# Thickness-mode plate: impedance and extraction of $k_t$

## 1. Premises and conventions

- Plate of thickness $t$, electrode area $A$, normal along axis 2. The coordinate $y$ along the normal runs from $-t/2$ to $t/2$.
- Axis 1 lies in the plate and is a twofold axis of the crystal.
- Linear, lossless, insulating material. The electric field is quasi-static, $E=-\partial\phi/\partial y$.
- All fields depend on $y$ alone; edges are left out of the model.
- Electrodes cover both faces, conduct perfectly and have no mass or stiffness. The faces are therefore free of traction.
- Time is $\tau$; all amplitudes carry the factor $e^{\mathrm j\omega\tau}$, with $\omega=2\pi f>0$.

**Why pure shear.** A half-turn about axis 1 reverses axes 2 and 3. A tensor component with an odd number of indices 2 or 3 changes sign under this symmetry, so it vanishes. This removes $c_{2212}$, $c_{2312}$, $e_{222}$ and $e_{223}$. A displacement $u(y)$ along axis 1 and a field $E$ along axis 2 then produce no stress $T_{22}$ or $T_{23}$. Setting the other two displacements to zero satisfies their equations of motion and their boundary conditions. One displacement $u$ remains.

Write $S=\partial u/\partial y$ for the engineering shear strain, $T$ for $T_{12}$ and $D$ for $D_2$. The constitutive equations are

$$T=c^E S-eE,\qquad D=eS+\varepsilon^S E .$$

Here $c^E>0$ is the modulus at constant field, $e\neq0$ the piezoelectric stress coefficient, and $\varepsilon^S>0$ the clamped permittivity (constant strain).

## 2. Stiffened modulus and coupling factor

Solve the second equation for the field:

$$E=\frac{D}{\varepsilon^S}-hS,\qquad h=\frac{e}{\varepsilon^S}.$$

Insert this in the first:

$$T=c^D S-hD,\qquad c^D=c^E+\frac{e^2}{\varepsilon^S}.$$

Define the coupling factor of the thickness mode by

$$k_t^2=\frac{e^2}{c^D\varepsilon^S}=\frac{h^2\varepsilon^S}{c^D}.$$

Then $c^E=c^D(1-k_t^2)$. Since $c^E>0$ and $e\neq0$, it follows that $0<k_t^2<1$.

## 3. Wave in the plate

There is no free charge inside the plate, so Gauss's law gives $\partial D/\partial y=0$: $D$ is uniform. The term $hD$ drops out of $\partial T/\partial y$, and Newton's law becomes

$$-\rho\omega^2u=c^D\frac{\partial^2u}{\partial y^2}.$$

With

$$v_D=\sqrt{c^D/\rho},\qquad q=\omega/v_D,$$

the general solution is

$$u=a\sin qy+b\cos qy .$$

Introduce the dimensionless frequency

$$x=\frac{qt}{2}=\frac{\omega t}{2v_D}.$$

Zero traction at $y=\pm t/2$ requires

$$c^Dq\,(a\cos x\mp b\sin x)=hD .$$

Add and subtract the two conditions:

$$a\cos x=\frac{hD}{c^Dq},\qquad b\sin x=0 .$$

Away from $\cos x=0$ the first condition fixes $a$. The second gives $b=0$ unless $x$ is a multiple of $\pi$. In that case $b$ is free, but $b\cos qy$ has equal values on the two faces; Section 4 shows that it adds no voltage.

## 4. Voltage, current, impedance

Let $V$ be the potential of the face $y=-t/2$ minus that of $y=t/2$. Then

$$V=\int_{-t/2}^{t/2}E\,dy=\frac{Dt}{\varepsilon^S}-h\left[u(t/2)-u(-t/2)\right].$$

The cosine part cancels in the bracket. The sine part gives $2a\sin x$:

$$V=\frac{Dt}{\varepsilon^S}-\frac{2h^2D}{c^Dq}\tan x .$$

Use $2/q=t/x$ and the definition of $k_t^2$:

$$V=\frac{Dt}{\varepsilon^S}\left[1-k_t^2\,\frac{\tan x}{x}\right].$$

The electrode at $y=-t/2$ carries the charge $AD$, because its surface normal into the plate points along $+y$. The current into it is $I=\mathrm j\omega AD$. With the clamped capacitance $C_0=\varepsilon^SA/t$, the impedance $Z=V/I$ is

$$\boxed{Z=\frac{1}{\mathrm j\omega C_0}\left[1-k_t^2\,\frac{\tan x}{x}\right]}$$

**Check at low frequency.** For $x\to0$, $\tan x/x\to1$, so the plate acts as a capacitance $C_0/(1-k_t^2)$. Statics agrees: $T=0$ gives $S=eE/c^E$, hence

$$D=\left(\varepsilon^S+\frac{e^2}{c^E}\right)E=\frac{\varepsilon^S}{1-k_t^2}\,E .$$

## 5. Parallel resonances: odd overtones

$Z$ has poles where $\cos x=0$, that is at $x=n\pi/2$ with $n$ odd. There the traction condition forces $D=0$ while $a$ stays free. The current is zero and the voltage $-2ha\sin x$ is not: this is resonance with open electrodes. The frequencies are

$$f_{p,n}=n f_{p,1},\qquad f_{p,1}=\frac{v_D}{2t},\qquad n=1,3,5,\dots$$

The free plate with $D=0$ also has modes at even $n$, with $u\propto\cos(n\pi y/t)$. Their two faces move together, so $u(t/2)-u(-t/2)=0$ and the voltage vanishes. At these frequencies $\tan x=0$ and $Z=1/(\mathrm j\omega C_0)$. Even overtones do not couple to uniform electrodes.

## 6. Series resonances

In the lossless plate, series resonance means $Z=0$:

$$\frac{\tan x}{x}=\frac{1}{k_t^2}.$$

To locate the roots, differentiate:

$$\frac{d}{dx}\,\frac{\tan x}{x}=\frac{2x-\sin2x}{2x^2\cos^2x}>0\qquad(x>0),$$

since $\sin2x<2x$. So $\tan x/x$ rises on each branch between poles.

- On $0<x<\pi/2$ it rises from 1 to infinity. As $1/k_t^2>1$, there is one root.
- On each later branch it rises from $-\infty$ to $+\infty$ and crosses zero at $x=m\pi$, where $m$ is a positive integer. The positive value $1/k_t^2$ is reached once, between $m\pi$ and $(m+\tfrac12)\pi$.

Hence each pole $n=2m+1$, now with $m=0,1,2,\dots$, has one zero below it:

$$(n-1)f_{p,1}<f_{s,n}<n f_{p,1}.$$

## 7. Extraction of $k_t$

Because $x=\pi f/(2f_{p,1})$ and $f_{p,n}=nf_{p,1}$, the zero lies at

$$x_s=\frac{n\pi}{2}\,\frac{f_{s,n}}{f_{p,n}} .$$

The condition $Z=0$ reads $k_t^2=x_s\cot x_s$. For odd $n$, $\cot x_s=\tan(n\pi/2-x_s)$. Therefore

$$\boxed{k_t^2=\frac{n\pi}{2}\,\frac{f_{s,n}}{f_{p,n}}\tan\left[\frac{n\pi}{2}\,\frac{f_{p,n}-f_{s,n}}{f_{p,n}}\right]}$$

For the fundamental, with $f_s=f_{s,1}$ and $f_p=f_{p,1}$,

$$k_t^2=\frac{\pi f_s}{2f_p}\tan\left[\frac{\pi}{2}\,\frac{f_p-f_s}{f_p}\right].$$

Two frequencies suffice. Thickness, area, density and permittivity are not needed.

## 8. Weak coupling

Let $\delta_n=(f_{p,n}-f_{s,n})/f_{p,n}$ and $X_n=n\pi/2$. The extraction formula becomes

$$k_t^2=X_n(1-\delta_n)\tan(X_n\delta_n).$$

At fixed $n$, expand for small $\delta_n$:

$$k_t^2=X_n^2\left(\delta_n-\delta_n^2\right)+O(\delta_n^3).$$

Invert this order by order:

$$\delta_n=\frac{k_t^2}{X_n^2}+\frac{k_t^4}{X_n^4}+O(k_t^6).$$

The leading term is

$$\boxed{\frac{f_{p,n}-f_{s,n}}{f_{p,n}}\simeq\frac{4k_t^2}{n^2\pi^2}}$$

How far can the leading term be trusted when the coupling is not weak? For the fundamental, $n=1$, the plot shows $k_t^2$ against the relative gap $\delta_1$, once from the full extraction formula and once from the leading term, $k_t^2\simeq\pi^2\delta_1/4$. The two merge at small gaps, but at wider ones the leading term overestimates $k_t^2$: at $\delta_1=$ 0.2 it gives 0.49 instead of 0.41.

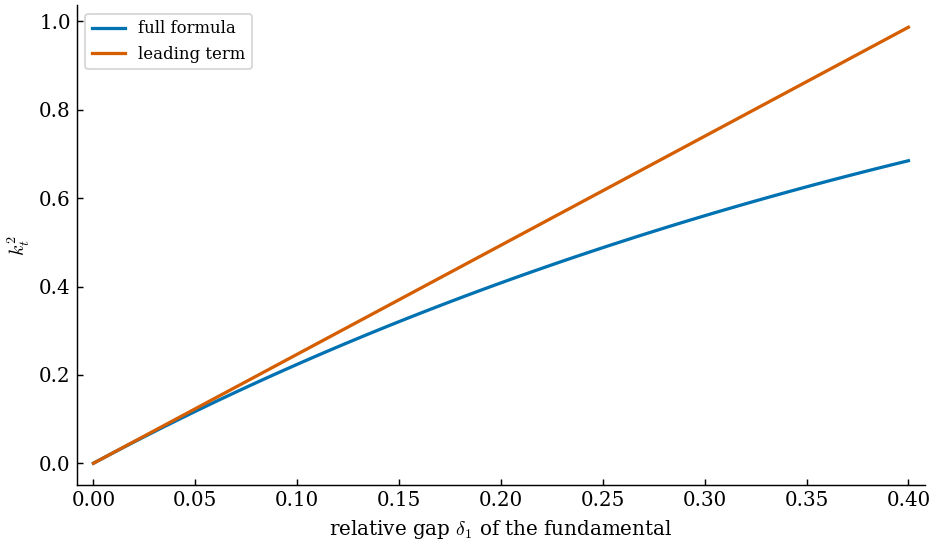

Three consequences, to leading order:

1. The relative gap falls as $1/n^2$. Multiplication by $f_{p,n}=nf_{p,1}$ gives the gap in hertz, which falls as $1/n$:
$$f_{p,n}-f_{s,n}\simeq\frac{4k_t^2f_{p,1}}{n\pi^2}.$$
2. The fundamental's formula, applied by mistake to the pair of overtone $n$, returns $k_t^2/n^2$ instead of $k_t^2$.
3. Reading errors follow from
$$\frac{1}{k_t^2}\frac{dk_t^2}{d\delta_n}=\frac{2X_n}{\sin(2X_n\delta_n)}-\frac{1}{1-\delta_n}\simeq\frac{1}{\delta_n}.$$
With $f_{p,n}$ held fixed, the relative error of $k_t^2$ equals that of the gap. The relative error of $k_t$ is half as large.

## 9. Illustration: AT-cut quartz, overtones 1, 3, 5

**Data.** Take a lossless model plate whose fundamental pair is set to $f_{s,1}=$ 5.0000 MHz and $f_{p,1}=$ 5.0155 MHz. These two readings are made up for the exercise.

**Coupling.** The gap is 15.5 kHz. The fundamental's formula gives

$$k_t^2=0.00760,\qquad k_t=0.0872.$$

**Modulus.** Let $X,Y,Z$ be the crystal axes, with $X$ the twofold axis. The plate normal is $(0,\cos\theta,\sin\theta)$ with $\theta=$ 35.25°, and the displacement is along $X$. A shear $S$ then has the components $S\cos\theta$ in $XY$ and $S\sin\theta$ in $XZ$. In this trigonal crystal $C_{55}=C_{44}$, $C_{56}=C_{14}$ and $C_{66}=(C_{11}-C_{12})/2$, so at constant field

$$T_{XY}=(C_{66}\cos\theta+C_{14}\sin\theta)S,\qquad T_{XZ}=(C_{14}\cos\theta+C_{44}\sin\theta)S .$$

The shear stress on the plate is $T=T_{XY}\cos\theta+T_{XZ}\sin\theta$, hence

$$c^E=C_{66}\cos^2\theta+C_{44}\sin^2\theta+2C_{14}\sin\theta\cos\theta .$$

Compiled values at 298 K (Mingyu Xie, 2023) are $C_{11}=$ 86.79 GPa, $C_{12}=$ 6.986 GPa and $C_{44}=$ 58.32 GPa. The model reads them as constant-field moduli. It further assumes $C_{14}=$ −18 GPa, in axes for which $\theta$ is positive, and a density $\rho=$ 2650 kg/m³. Then

- $c^E=$ 29.1 GPa;
- $c^D=c^E/(1-k_t^2)=$ 29.3 GPa;
- $v_D=\sqrt{c^D/\rho}=$ 3320 m/s;
- $t=v_D/(2f_{p,1})=$ 0.331 mm.

The thickness rests on the assumed $C_{14}$ and $\rho$; the coupling factor does not.

**Overtones.** Set $f_{p,n}=nf_{p,1}$ and find $f_{s,n}$ as the root of $x\cos x=k_t^2\sin x$ between $(n-1)\pi/2$ and $n\pi/2$. The last column is the leading term $4k_t^2f_{p,1}/(n\pi^2)$.

| $n$ | $f_{s,n}$ (MHz) | $f_{p,n}$ (MHz) | gap (kHz) | leading term (kHz) |
|---|---|---|---|---|
| 1 | 5.0000 | 5.0155 | 15.50 | 15.45 |
| 3 | 15.0413 | 15.0465 | 5.15 | 5.15 |
| 5 | 25.0744 | 25.0775 | 3.09 | 3.09 |

The formula of Section 7 with $n=3$ or $n=5$ returns the same $k_t$ from the unrounded frequencies of its row. The fundamental's formula applied to the third-overtone pair would give $k_t^2=$ 8.45 × 10⁻⁴, a ninth of the value above to leading order.

**Reading error.** An error of 0.1 kHz in the gap, at fixed $f_{p,n}$, changes $k_t^2$ by about 0.65 % at $n=1$ and 3.2 % at $n=5$. For equal gap errors in hertz, the fundamental gives the smallest relative error in $k_t$ of the three pairs.